\section*{The percentile capability index of a lognormal process}

A process characteristic $X$ has an upper specification limit $U$, and a unit is nonconforming when $X>U$. We call $p=P(X>U)$ the tail fraction. The process is taken to be stable, with a continuous distribution whose parameters are known, so every quantity below is a property of the population. The $u$-quantile $x_u$ is defined by $P(X\le x_u)=u$, and the median is $M=x_{1/2}$. The limit lies above the median, $U>M$.

The symbol $Z$ denotes a standard normal variable, with distribution function
\begin{equation}
\Phi(z)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{z}e^{-t^2/2}\,dt .
\end{equation}
This function is strictly increasing and satisfies $1-\Phi(z)=\Phi(-z)$. The upper percentile capability index is defined as
\begin{equation}\label{eq:def}
C=\frac{U-M}{x_q-M},\qquad q=\Phi(3),
\end{equation}
where $q=0.99865$ to five figures. It expresses the distance from the median to the limit in units of the distance from the median to the $q$-quantile.

\subsection*{Problem 1. The normal reference case}

Let $X=\mu+\sigma Z$ with $\sigma>0$. Find $C$, and express the tail fraction through it.

\textbf{Solution.} Since $P(X\le\mu+\sigma z)=\Phi(z)$, the choices $z=0$ and $z=3$ give $M=\mu$ and $x_q=\mu+3\sigma$. Hence $C=(U-\mu)/(3\sigma)$. The event $X>U$ is the event $Z>3C$, whose probability is $\Phi(-3C)$.

For any distribution we therefore define the \emph{normal reading} of the index as
\begin{equation}\label{eq:reading}
p_{\mathrm{n}}=\Phi(-3C).
\end{equation}
For a normal process $p_{\mathrm{n}}=p$. The proof used the linear relation between $X$ and $Z$.

\subsection*{Problem 2. Quantiles and tail of a lognormal process}

From here on let $X$ be lognormal,
\begin{equation}\label{eq:model}
X=M e^{gZ},\qquad M>0,\quad g>0,
\end{equation}
so that $g$ is the standard deviation of the natural logarithm $\ln(X/M)$. Find the density, the quantile $x_q$ and the tail fraction.

\textbf{Solution.} The exponential is increasing, so for $x>0$ the event $X\le x$ is the event $Z\le\ln(x/M)/g$. Thus
\begin{equation}\label{eq:cdf}
P(X\le x)=\Phi\!\left(\frac{\ln(x/M)}{g}\right),
\end{equation}
and differentiation gives the density
\begin{equation}
f(x)=\frac{1}{xg\sqrt{2\pi}}\exp\!\left[-\frac{\ln^2(x/M)}{2g^2}\right].
\end{equation}
At $x=M$ the argument of $\Phi$ in (\ref{eq:cdf}) vanishes, which confirms that $M$ is the median. Setting the argument equal to 3 gives
\begin{equation}\label{eq:quantile}
x_q=Me^{3g}.
\end{equation}
Setting $x=U$ and taking the complement gives the tail fraction:
\begin{equation}\label{eq:tail}
p=\Phi(-3c),\qquad c=\frac{\ln(U/M)}{3g}.
\end{equation}
We call $c$ the log-scale index. It is the index of Problem 1 for the normal variable $\ln(X/M)$ with the limit $\ln(U/M)$, and it is positive because $U>M$.

\subsection*{Problem 3. The percentile index in closed form}

Express $C$ through $c$ and $g$. Then invert the relation to obtain the tail fraction from a stated value of $C$.

\textbf{Solution.} By (\ref{eq:tail}) the limit is $U=Me^{3gc}$. Inserting this and (\ref{eq:quantile}) into (\ref{eq:def}), we find that the median cancels:
\begin{equation}\label{eq:main}
C=\frac{Me^{3gc}-M}{Me^{3g}-M}=\frac{e^{3gc}-1}{e^{3g}-1}.
\end{equation}
At fixed $g$ the right-hand side increases strictly with $c$. Solving $e^{3gc}=1+C(e^{3g}-1)$ gives
\begin{equation}\label{eq:inverse}
c=\frac{\ln\left[1+C\,(e^{3g}-1)\right]}{3g},
\end{equation}
and therefore
\begin{equation}\label{eq:pC}
p=\Phi\!\left(-\frac{\ln\left[1+C\,(e^{3g}-1)\right]}{g}\right).
\end{equation}
The conversion from percentile index to tail fraction thus takes two inputs, $C$ and $g$.

\subsection*{Problem 4. The direction of the error}

Decide when the normal reading (\ref{eq:reading}) overstates the tail fraction and when it understates it. Find the leading difference between $C$ and $c$ for small $g$.

\textbf{Solution.} Regard (\ref{eq:main}) as a function of $c$ at fixed $g$. It takes the value 0 at $c=0$ and the value 1 at $c=1$, and its second derivative is positive:
\begin{equation}
\frac{\partial^2 C}{\partial c^2}=\frac{9g^2e^{3gc}}{e^{3g}-1}>0 .
\end{equation}
The difference $C-c$ is then strictly convex with zeros at 0 and 1. It is negative between these zeros and positive beyond the second. Because $\Phi(-3c)$ decreases with $c$, three cases follow:
\begin{equation}\label{eq:cases}
\begin{array}{lll}
0<c<1: & \quad C<c, & \quad p_{\mathrm{n}}>p,\\
c=1: & \quad C=c, & \quad p_{\mathrm{n}}=p,\\
c>1: & \quad C>c, & \quad p_{\mathrm{n}}<p.
\end{array}
\end{equation}
In the middle case the limit coincides with the quantile $x_q$ on which the index is built. The tests $C\ge1$ and $c\ge1$ are therefore equivalent. For a lognormal process with $C>1$, the normal reading understates the tail fraction.

For small $g$ at fixed $c$, expand both exponentials in (\ref{eq:main}):
\begin{equation}
C=\frac{3gc\left[1+\frac{3}{2}gc+O(g^2)\right]}{3g\left[1+\frac{3}{2}g+O(g^2)\right]}
=c+\frac{3}{2}\,g\,c\,(c-1)+O(g^2).
\end{equation}
The two indices merge as $g\to0$, and for $c\ne1$ their difference is of first order in $g$.

\subsection*{Problem 5. Equal indices, unequal tails}

Several lognormal processes have the same index $C>1$ but different values of $g$. Show that their tail fractions increase with $g$, and find the range of possible values.

\textbf{Solution.} Put $a=3g$ and write (\ref{eq:inverse}) as $c=h(a)/a$, with $h(a)=\ln[1+C(e^a-1)]$. Then $h(0)=0$ and
\begin{equation}
h'(a)=\frac{Ce^a}{1+C(e^a-1)},\qquad
h''(a)=\frac{C(1-C)\,e^a}{\left[1+C(e^a-1)\right]^2}<0 .
\end{equation}
The derivative of $c$ is $(ah'-h)/a^2$. Its numerator vanishes at $a=0$ and has the derivative $ah''$, which is negative for $a>0$. The numerator is therefore negative, so $c$ falls and $p$ rises as $g$ increases.

As $a\to0$, the ratio $h(a)/a$ tends to $h'(0)=C$. For large $a$, write
\begin{equation}
h(a)=a+\ln\left[C-(C-1)e^{-a}\right].
\end{equation}
The logarithm stays between 0 and $\ln C$, so $h(a)/a$ tends to 1. By continuity the tail fraction takes every value in the interval
\begin{equation}\label{eq:bounds}
\Phi(-3C)<p<\Phi(-3).
\end{equation}
With $g$ unspecified, the smallest upper bound that an index $C>1$ places on the tail fraction is thus $\Phi(-3)=0.00135$, however large the index is.

\subsection*{Problem 6. From a yield target to a required index}

A block contains $N$ units whose values are independent and follow (\ref{eq:model}). The block passes when no unit exceeds $U$. Find the conditions on $c$, $C$, $M$ and $g$ under which the block yield $Y$ is at least $Y_0$, where $2^{-N}<Y_0<1$.

\textbf{Solution.} Independence gives
\begin{equation}\label{eq:yield}
Y=(1-p)^N .
\end{equation}
The requirement $Y\ge Y_0$ is equivalent to $p\le p_0$, and by (\ref{eq:tail}) to $c\ge c_0$, where
\begin{equation}\label{eq:c0}
p_0=1-Y_0^{1/N},\qquad c_0=-\frac{1}{3}\,\Phi^{-1}(p_0).
\end{equation}
The stated range of $Y_0$ makes $p_0<1/2$ and hence $c_0>0$. Since (\ref{eq:main}) increases with $c$, the same requirement on the percentile index reads
\begin{equation}\label{eq:C0}
C\ge C_0=\frac{e^{3gc_0}-1}{e^{3g}-1}.
\end{equation}
Solving $\ln(U/M)\ge3gc_0$ for the median or for the spread gives two further equivalent forms:
\begin{equation}\label{eq:design}
M\le Ue^{-3gc_0},\qquad g\le\frac{\ln(U/M)}{3c_0}.
\end{equation}
The normal reading would accept the process whenever $C\ge c_0$. For $c_0>1$, Problem 4 gives $C_0>c_0$. A process with $c_0\le C<C_0$ then passes by the normal reading and misses the yield target.

\subsection*{Problem 7. Contact resistance of TiSi$_2$ contacts}

Model the resistance of TiSi$_2$ contacts as lognormal, with the given log standard deviation $g=0.15$ and an assumed median $M=20\,\Omega$. The upper limit is set at $U=40\,\Omega$. A block holds $N=100000$ contacts, whose resistances are assumed independent, and its yield target is $Y_0=0.99$. All results below belong to this model.

\begin{enumerate}
\item[(a)] Convert the indices $C=1$, $4/3$, $5/3$ and $2$ into tail fractions at this $g$.
\item[(b)] Find $C$, $c$ and $p$ for the contacts, and compare $p$ with the normal reading.
\item[(c)] Decide whether the block meets its yield target.
\item[(d)] Find the median, or alternatively the spread, at which the target is reached.
\end{enumerate}

\textbf{Solution.} (a) Here $e^{3g}-1=0.5683$. Equations (\ref{eq:inverse}), (\ref{eq:pC}) and (\ref{eq:reading}) give the following values, which do not depend on the assumed median.

\begin{center}
\begin{tabular}{ccccc}
\hline
$C$ & $c$ & $p=\Phi(-3c)$ & $p_{\mathrm{n}}=\Phi(-3C)$ & $p/p_{\mathrm{n}}$\\
\hline
$1$ & $1$ & $0.00135$ & $0.00135$ & $1$\\
$4/3$ & $1.253$ & $8.49 \times 10^{-5}$ & $3.17 \times 10^{-5}$ & $2.68$\\
$5/3$ & $1.481$ & $4.44 \times 10^{-6}$ & $2.87 \times 10^{-7}$ & $15.5$\\
$2$ & $1.687$ & $2.08 \times 10^{-7}$ & $9.87 \times 10^{-10}$ & $211$\\
\hline
\end{tabular}
\end{center}

The two readings agree in the first row, and their ratio grows from each row to the next.

The lognormal tail fractions cross the normal reading at $C=1$, where $p=\Phi(-3)$, and fan out above it for $C>1$, the more widely the larger $g$ is. The figure plots (\ref{eq:pC}) against $C$ for the contacts, $g=0.15$, and for one third and three times that spread, $g=0.05$ and $g=0.45$. For $C<1$ the order is reversed, and the normal reading overstates the tail fraction.

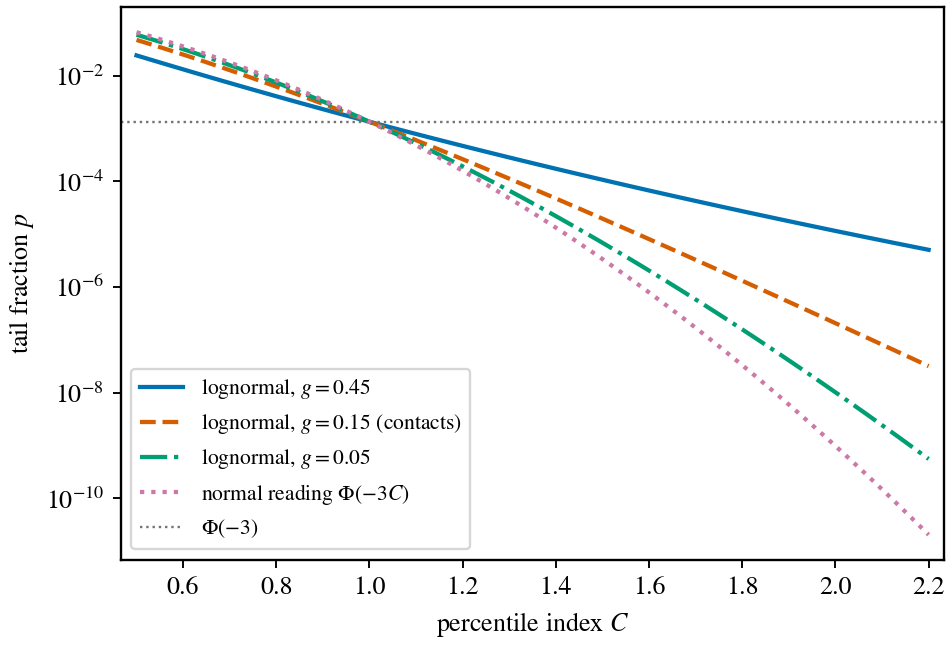

(b) By (\ref{eq:quantile}), $x_q=31.37\,\Omega$. The two indices are
\begin{equation}
C=\frac{U-M}{x_q-M}=1.760,\qquad
c=\frac{\ln(U/M)}{3g}=1.540,
\end{equation}
and they satisfy (\ref{eq:main}). The tail fraction and the normal reading are
\begin{equation}
p=\Phi(-3c)=1.91 \times 10^{-6},\qquad p_{\mathrm{n}}=\Phi(-3C)=6.50 \times 10^{-8}.
\end{equation}
This is the third case of (\ref{eq:cases}): the normal reading understates the fraction of contacts above the limit by a factor of $29.4$.

(c) Equation (\ref{eq:c0}) gives $p_0=1.01 \times 10^{-7}$ and $c_0=1.733$, and (\ref{eq:C0}) gives $C_0=2.078$. The index of the contacts lies between $c_0$ and $C_0$, in the interval found in Problem 6. Inserting $p_{\mathrm{n}}$ into (\ref{eq:yield}) would predict a yield of $0.9935$, above the target. Inserting $p$ gives the model's yield,
\begin{equation}
Y=\left[1-\Phi(-3c)\right]^N=0.826,
\end{equation}
so the block misses its target.

(d) By (\ref{eq:design}), the target is reached by lowering the median to $18.3\,\Omega$ at unchanged $g$, or by reducing $g$ to $0.133$ at unchanged median. The first change raises the percentile index to $2.078$ and the second raises it to $2.033$. These indices differ because (\ref{eq:main}) depends on $g$. Both changes give the same log-scale index $c_0$, and with it the same tail fraction $\Phi(-3c_0)=1.01 \times 10^{-7}$ and the required block yield of $0.99$.